\section*{What the crystal takes from a nitrogen-doped floating zone}

\textbf{Student:} The nitrogen content of the zone is supposed to follow a hyperbolic tangent. Yet the crystal carries nitrogen away the whole time. Where did that loss go?

\textbf{Lecturer:} It was set to zero in the balance. Let $C$ be the number of nitrogen atoms per volume of a well-mixed melt, with constant volume $V$ and gas-exposed surface $S$. At fixed temperature, N$_2$ delivers atoms at a flux $J$ proportional to its partial pressure $p$. Atoms leave in pairs at $k_d C^2$, counted in atoms per area and time. Without loss to the crystal,
\begin{equation}
V\frac{dC}{dt}=S\left(J-k_dC^2\right)=Sk_d\left(C_{eq}^2-C^2\right),
\qquad C_{eq}=\sqrt{J/k_d}\propto\sqrt{p}.
\end{equation}
With $C(0)=0$ and constant $p$ this gives
\begin{equation}
C_0(t)=C_{eq}\tanh\tau,\qquad \tau=\frac{Sk_dC_{eq}t}{V}.
\end{equation}

\textbf{Student:} Then put the crystal back.

\textbf{Lecturer:} Let it have cross-section $A$ and growth rate $v$, and let it incorporate $kC$ atoms per volume, where $k$ is the segregation coefficient. The feed rod is free of nitrogen. The right-hand side gains the term $-kAvC$. With $y=C/C_{eq}$,
\begin{equation}
\frac{dy}{d\tau}=1-y^2-\varepsilon y,\qquad
\varepsilon=\frac{kAv}{Sk_dC_{eq}}.
\label{eq:balance}
\end{equation}

\textbf{Student:} Shouldn't the clean feed dilute the melt as well? That would be a term $AvC$ without the $k$.

\textbf{Lecturer:} Count atoms. The melt holds $VC$ of them, and $V$ is constant. The feed brings none, and the crystal removes $kC$ per volume grown. The atoms it rejects stay in the melt. Dilution by the feed and enrichment by rejection are both contained in the single term $-kAvC$.

\textbf{Student:} Fine. How does the tangent change?

\textbf{Lecturer:} Write $y=\tanh\tau+\varepsilon y_1$ and keep the terms linear in $\varepsilon$:
\begin{equation}
\frac{dy_1}{d\tau}+2\tanh\tau\;y_1=-\tanh\tau,\qquad y_1(0)=0.
\end{equation}
Multiplying by $\cosh^2\tau$ turns the left side into a total derivative:
\begin{equation}
\frac{d}{d\tau}\left(y_1\cosh^2\tau\right)=-\sinh\tau\cosh\tau
\quad\Rightarrow\quad y_1=-\frac{1}{2}\tanh^2\tau.
\end{equation}
Hence, to first order in $\varepsilon$,
\begin{equation}
C(t)=C_{eq}\tanh\tau\left(1-\frac{\varepsilon}{2}\tanh\tau\right).
\label{eq:first}
\end{equation}

\textbf{Student:} I distrust the half. At $C=C_{eq}$ the crystal would take a fraction $\varepsilon$ of the incoming atoms. Why doesn't $C$ fall by that fraction?

\textbf{Lecturer:} Because desorption is quadratic. Set $y=1-\delta$ in the steady balance $1-y^2=\varepsilon y$. To first order the left side is $2\delta$ and the right side is $\varepsilon$, so $\delta=\varepsilon/2$. A small drop in concentration reduces desorption by twice its relative size.

\textbf{Student:} Now give me numbers for a 200 mm crystal.

\textbf{Lecturer:} Take argon with 0.5 percent nitrogen at a total pressure of 200 kPa. For an ideal gas mixture, $p=1.00$ kPa. The crystal grows at 0.05 mm/s. The rest is a model zone: assumed volume 300 cm$^3$, assumed free surface 400 cm$^2$, and assumed $k=0.001$. For the kinetics I assume $k_dC_{eq}=0.003$ mm/s at an assumed reference partial pressure of 0.1 kPa. Scaling with $\sqrt{p}$ gives $k_dC_{eq}=0.00949$ mm/s here.

\textbf{Student:} In that zone, how long does it take to grow a crystal volume equal to $V$?

\textbf{Lecturer:} $V/(Av)=191$ s, shorter than the uptake time $V/(Sk_dC_{eq})=791$ s.

\textbf{Student:} So silicon passes through faster than nitrogen builds up, and you still neglect the loss?

\textbf{Lecturer:} The ratio of those times is 4.14, and $\varepsilon$ is that ratio multiplied by $k$:
\begin{equation}
\varepsilon=k\,\frac{V/(Sk_dC_{eq})}{V/(Av)}.
\end{equation}
This is 0.414 percent. Equation~\eqref{eq:first} then lowers the concentration by these relative amounts:
\begin{itemize}
\item after 600 s: 0.133 percent;
\item in the steady state: 0.207 percent.
\end{itemize}

\textbf{Student:} And if I keep the higher orders?

\textbf{Lecturer:} The positive steady root of equation~\eqref{eq:balance} is
\begin{equation}
y_\infty=\sqrt{1+\frac{\varepsilon^2}{4}}-\frac{\varepsilon}{2},
\end{equation}
which puts the steady reduction at 0.207 percent.

\textbf{Student:} Does less nitrogen in the gas make the neglect safer?

\textbf{Lecturer:} It does the opposite. Crystal loss is linear in $C$ and desorption is quadratic, so $\varepsilon\propto1/\sqrt{p}$. With everything else in the model fixed, the first-order steady correction reaches 1 percent at $p=42.8$ Pa. At the stated gas composition it stays below that mark, and the simple tangent overestimates the nitrogen content by the small amounts listed above.

Toward low pressure the steady correction climbs through the 1 percent mark, while the correction after 600 s levels off well below it; toward high pressure the two curves merge. Both are first-order reductions of $C$ relative to the simple tangent, plotted against $p$ for the 200 mm crystal growing at 0.05 mm/s, with $V$, $S$, $k$ and the reference kinetics of the model zone held fixed.

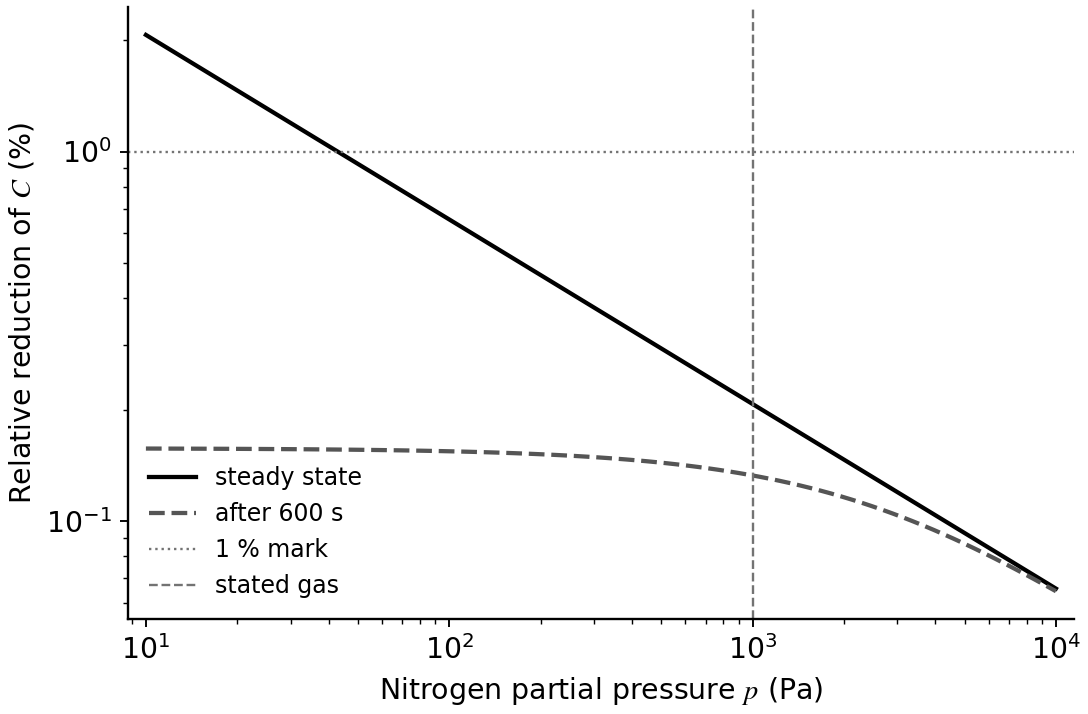

